# Annulus and spherical shell: limits and scaling

## Statement

A nonrelativistic particle of mass $\mu$ moves freely in $a<r<b$, and its wave function vanishes on both walls. Write

$$w=b-a,\quad R=\frac{a+b}{2},\quad \varepsilon=\frac wR,\quad E=\frac{\hbar^2k^2}{2\mu},\quad K=\frac{n\pi}{w},$$

where $n=1,2,\dots$ counts the radial levels upward. The angular motion enters through an order $\nu$ and the combination $g=\nu^2-\tfrac14$.

- In a spherical shell with angular momentum $l$, $\nu=l+\tfrac12$ and $g=l(l+1)$.
- In an annulus with angular factor $e^{im\varphi}$, $\nu=|m-q\Phi/h|$. Here $q$ is the charge and $\Phi$ a magnetic flux along $+z$, confined to the hole. For an electron, $q=-e$ and $\nu=|m+\Phi/\Phi_0|$ with $\Phi_0=h/e$.

**Levels.** The wave numbers are the positive roots of

$$J_\nu(ka)Y_\nu(kb)-J_\nu(kb)Y_\nu(ka)=0. \tag{1}$$

In a shell of any width, $l=0$ gives $k=K$, and $l=1$ gives

$$\tan kw=\frac{kw}{1+k^2ab}. \tag{2}$$

**Scaling and bound.** The product $kw$ is a function of $n$, $\nu$ and $\varepsilon$. Enlarging both radii by a factor $\lambda$ at fixed $\nu$ therefore divides every energy by $\lambda^2$. Every level obeys

$$\left|k^2-K^2-\frac{g}{ab}\right|\le\frac{|g|\,w}{a^2b}. \tag{3}$$

**Thin wall or high radial order.** For $Ka\to\infty$ at fixed $\nu$,

$$k^2=K^2+\frac{g}{ab}-\frac{3g}{2K^2(ab)^2}+\frac{g(g-6)w^2}{12K^2(ab)^3}+O(K^{-4}a^{-6}). \tag{4}$$

For $\varepsilon\to0$ at fixed $n$ this becomes a box level plus a rigid-rotor level:

$$k^2=K^2+\frac{g}{R^2}\left[1+\left(\frac14-\frac{3}{2n^2\pi^2}\right)\varepsilon^2+O(\varepsilon^4)\right]. \tag{5}$$

**Small hole.** Let $j$ be the $n$th positive zero of $J_\nu$ and $\gamma$ Euler's constant. For $a/b\to0$, $kb=j+\delta$ with

$$\delta\simeq\frac{2\,(ja/2b)^{2\nu}}{jJ_{\nu+1}^2(j)\,\Gamma(\nu)\Gamma(\nu+1)}\quad(\nu>0),\qquad \delta\simeq\frac{1}{jJ_1^2(j)\,[\ln(2b/ja)-\gamma]}\quad(\nu=0). \tag{6}$$

**Large order.** Let $-\alpha_n$ be the $n$th zero of the Airy function Ai, with $\alpha_1$ = 2.338. For $\nu\to\infty$ at fixed $n$ and radii,

$$kb=\nu+\alpha_n(\nu/2)^{1/3}+O(\nu^{-1/3}). \tag{7}$$

**Crossovers.**

| Change of regime | Premise | Location |
|---|---|---|
| Small hole to thin wall | $\nu$ of order one | $a/b\approx1/(1+n\pi)$ |
| Angular energy reaches the first radial gap | $\varepsilon\ll1$ | $\nu_1\approx\sqrt3\,\pi\sqrt{ab}/w$ |
| The $n=1$ state leaves the inner wall | $\varepsilon\ll1$ | $\nu_2\approx(\alpha_1b/w)^{3/2}/\sqrt2$ |

## Proofs

### Level condition, scaling and bound

Put $\psi=r^{-1}u(r)Y_{lm}$ in the shell, with $Y_{lm}$ a spherical harmonic, and $\psi=r^{-1/2}u(r)e^{im\varphi}$ in the annulus. The vector potential $A_\varphi=\Phi/2\pi r$ turns the azimuthal momentum $\hbar m/r$ into $\hbar(m-q\Phi/h)/r$. Both problems reduce to

$$-u''+\frac{g}{r^2}\,u=k^2u,\qquad u(a)=u(b)=0. \tag{8}$$

The solutions are combinations of $\sqrt r\,J_\nu(kr)$ and $\sqrt r\,Y_\nu(kr)$. A nonzero combination vanishes at both walls when the determinant (1) is zero.

For $l=0$, $g=0$ and $u\propto\sin K(r-a)$. For $l=1$, with a constant phase $\chi$,

$$u\propto\frac{\sin(kr+\chi)}{kr}-\cos(kr+\chi)=\sqrt{1+\frac1{k^2r^2}}\;\sin(kr-\arctan kr+\chi).$$

The walls require $kw=n\pi+\arctan kb-\arctan ka$, and the tangent of this equation is (2).

In the variable $y=(r-R)/w$, which runs from $-\tfrac12$ to $\tfrac12$, equation (8) has the potential $g\varepsilon^2/(1+\varepsilon y)^2$ and the eigenvalue $(kw)^2$. This proves the scaling law.

Replacing $g/r^2$ by the constant $g/ab$ gives the eigenvalues $K^2+g/ab$. The two potentials differ by at most $|g|(1/a^2-1/ab)=|g|w/a^2b$. By the min–max principle no eigenvalue moves further than that, which is (3).

### Thin wall and high radial order

Write $J_\nu(z)=M\cos\theta$ and $Y_\nu(z)=M\sin\theta$. The Wronskian gives $p=d\theta/dz=2/(\pi zM^2)>0$. For the state with $n-1$ interior nodes, (1) reads $\theta(kb)-\theta(ka)=n\pi$.

Inserting $u=p^{-1/2}\sin\theta$ into (8), with $z=kr$, gives

$$p^2=1-\frac{g}{z^2}+p^{1/2}\frac{d^2}{dz^2}p^{-1/2}.$$

By Hankel's large-argument expansion, $p$ is an asymptotic series in $z^{-2}$ that starts with 1. Matching powers yields

$$p=1-\frac{g}{2z^2}-\frac{g(g-6)}{8z^4}+O(z^{-6}).$$

Integrate from $ka$ to $kb$ and divide by $w$:

$$K=k-\frac{g\langle r^{-2}\rangle}{2k}-\frac{g(g-6)\langle r^{-4}\rangle}{8k^3}+O(k^{-5}a^{-6}).$$

The brackets are uniform averages over $a<r<b$,

$$\langle r^{-2}\rangle=\frac1{ab},\qquad\langle r^{-4}\rangle=\frac1{(ab)^2}+\frac{w^2}{3(ab)^3}.$$

Squaring, and replacing $k$ by $K$ in the term of order $k^{-2}$, gives (4). The large parameter $Ka=n\pi a/w$ grows both with thinning and with $n$, so one expansion covers both limits.

Substituting $ab=R^2(1-\varepsilon^2/4)$ gives (5). To leading order, $g/ab$ overstates the magnitude of the angular term by the fraction $3\varepsilon^2/(2n^2\pi^2)$. For $n=1$ this is 0.152$\,\varepsilon^2$, while the rotor form $g/R^2$ falls short by the smaller fraction 0.0980$\,\varepsilon^2$. For $n\ge2$ the form $g/ab$ is the closer one.

The exact angular term $k^2-K^2$ from (1) is compared with the form $g/ab$ and with expansion (5) for the $n=1$ levels $l=1$ and $l=5$ of a shell, each divided by the rotor value $g/R^2$ and plotted against $\varepsilon$. All tend to the rotor value for a thin wall, but $g/ab$ lies increasingly too high as the wall widens. Expansion (5) follows $l=1$ closely over the whole range, whereas $l=5$ bends away from it and eventually falls below the rotor value.

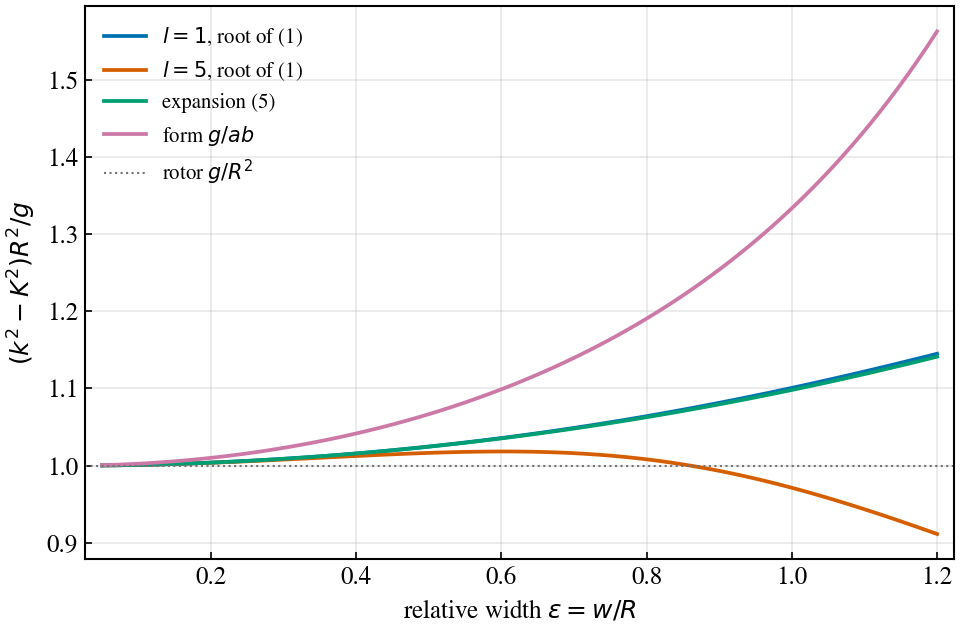

### Small hole

Write (1) as $J_\nu(kb)/Y_\nu(kb)=J_\nu(ka)/Y_\nu(ka)$. At the zero $j$ the Wronskian gives $Y_\nu(j)=-2/[\pi jJ_\nu'(j)]$, and $J_\nu'(j)=-J_{\nu+1}(j)$. To first order in $\delta$ the left side is therefore $-\tfrac\pi2\,jJ_{\nu+1}^2(j)\,\delta$.

For small $ka$ the right side is

$$-\frac{\pi(ka/2)^{2\nu}}{\Gamma(\nu)\Gamma(\nu+1)}\quad(\nu>0),\qquad\frac{\pi}{2[\ln(ka/2)+\gamma]}\quad(\nu=0).$$

Setting $k\simeq j/b$ there gives (6). The shift vanishes as $(a/b)^{2l+1}$ in a sphere, but logarithmically for the $m=0$ levels of a disc without flux.

For $\nu$ of order one, (6) rests on small $ka$ and (4) on large $ka$. They exchange roles near $Ka=1$, that is, at $a/b=1/(1+n\pi)$.

### Large order

At a depth $s=b-r$ below the outer wall,

$$\frac{g}{r^2}=\frac{g}{b^2}+\frac{2gs}{b^3}+O\!\left(\frac{gs^2}{b^4}\right).$$

The linear potential has the length scale $d=(b^3/2g)^{1/3}$. For $d\ll w$ the inner wall lies in the exponentially decaying tail, so $u\propto\mathrm{Ai}(s/d-\alpha_n)$ and

$$k^2b^2=g+\alpha_n(2g)^{2/3}+O(\nu^{2/3}).$$

The remainder is the quadratic term evaluated at $s\sim d$. The square root gives (7). The turning point of the lowest state lies at $s=\alpha_1d$, and equating this depth to $w$, with $g\simeq\nu^2$, gives $\nu_2$.

The gap between $n=1$ and $n=2$ is $3\pi^2/w^2$ in $k^2$. Equating it to $g/ab$ gives $\nu_1$. At that order, (3) limits the error to the fraction $w/a$ of the gap. Since $\nu_1\propto\varepsilon^{-1}$ and $\nu_2\propto\varepsilon^{-3/2}$, the radial bands of a sufficiently thin wall overlap before the states leave the inner wall.

### Flux

The levels of (8) rise with $g$, so the electron ground state takes $\nu$ equal to the distance of $\Phi/\Phi_0$ from the nearest integer. Its energy has the period $\Phi_0$ and swings between $\nu=0$ and $\nu=\tfrac12$. By (4) with $n=1$, the swing is

$$\Delta E=\frac{\hbar^2}{8\mu ab}\left[1-\frac{3w^2}{2\pi^2ab}+O(\varepsilon^4)\right]. \tag{9}$$

## Numbers

### A shell model of the C₆₀ π electrons

Take 60 independent electrons with $\mu=m_e$ in a shell of mean radius 0.35 nm. Two widths are assumed: 0.10 nm (shell A, $\varepsilon$ = 0.286) and 0.30 nm (shell B, $\varepsilon$ = 0.857). The results belong to this model.

With levels labelled $E_{nl}$, the ground level $E_{10}$ scales as $w^{-2}$ and is 37.6 eV in A and 4.18 eV in B. The table gives $E_{1l}-E_{10}$ in eV.

| $l$ | Rotor, $g/R^2$ | A, root of (1) | A, $g/ab$ | B, root of (1) | B, $g/ab$ |
|---|---|---|---|---|---|
| 1 | 0.622 | 0.627 | 0.635 | 0.668 | 0.762 |
| 2 | 1.87 | 1.88 | 1.90 | 1.98 | 2.29 |
| 3 | 3.73 | 3.76 | 3.81 | 3.90 | 4.57 |
| 4 | 6.22 | 6.27 | 6.35 | 6.37 | 7.62 |
| 5 | 9.33 | 9.40 | 9.52 | 9.34 | 11.43 |

For $l=1$, the form $g/ab$ is too high by 1.27 % in A and 14.1 % in B. The leading correction $3\varepsilon^2/2\pi^2$ predicts 1.24 % and 11.2 %.

In A the crossover estimates are $\nu_1$ ≈ 19 and $\nu_2$ ≈ 20, above every tabulated order. In B the levels $l=3,4,5$ have $k^2a^2<g$, so their inner wall lies in the classically forbidden region. At $l=5$ the excess of $g/ab$ in B has grown to 22 %.

In both shells $E_{15}<E_{20}$. Each level holds $2(2l+1)$ electrons, so $l=0$ to 4 take 50, and the remaining 10 occupy the 22 states of $l=5$. The spacing $E_{15}-E_{14}$ is 3.13 eV in A and 2.97 eV in B, and it tends to $5\hbar^2/m_eR^2$ = 3.11 eV as $w\to0$.

### A tubular semiconductor channel

Take a model channel with assumed radii 20 nm and 25 nm and an assumed isotropic effective mass of 0.2 $m_e$. The axial motion separates, so the subband edges are the annulus levels. The lowest lies at 75.1 meV without flux.

A flux through the hole raises this edge by up to 0.09453 meV according to (1). The leading term of (9) gives 0.09525 meV, and its first correction brings this to 0.09453 meV.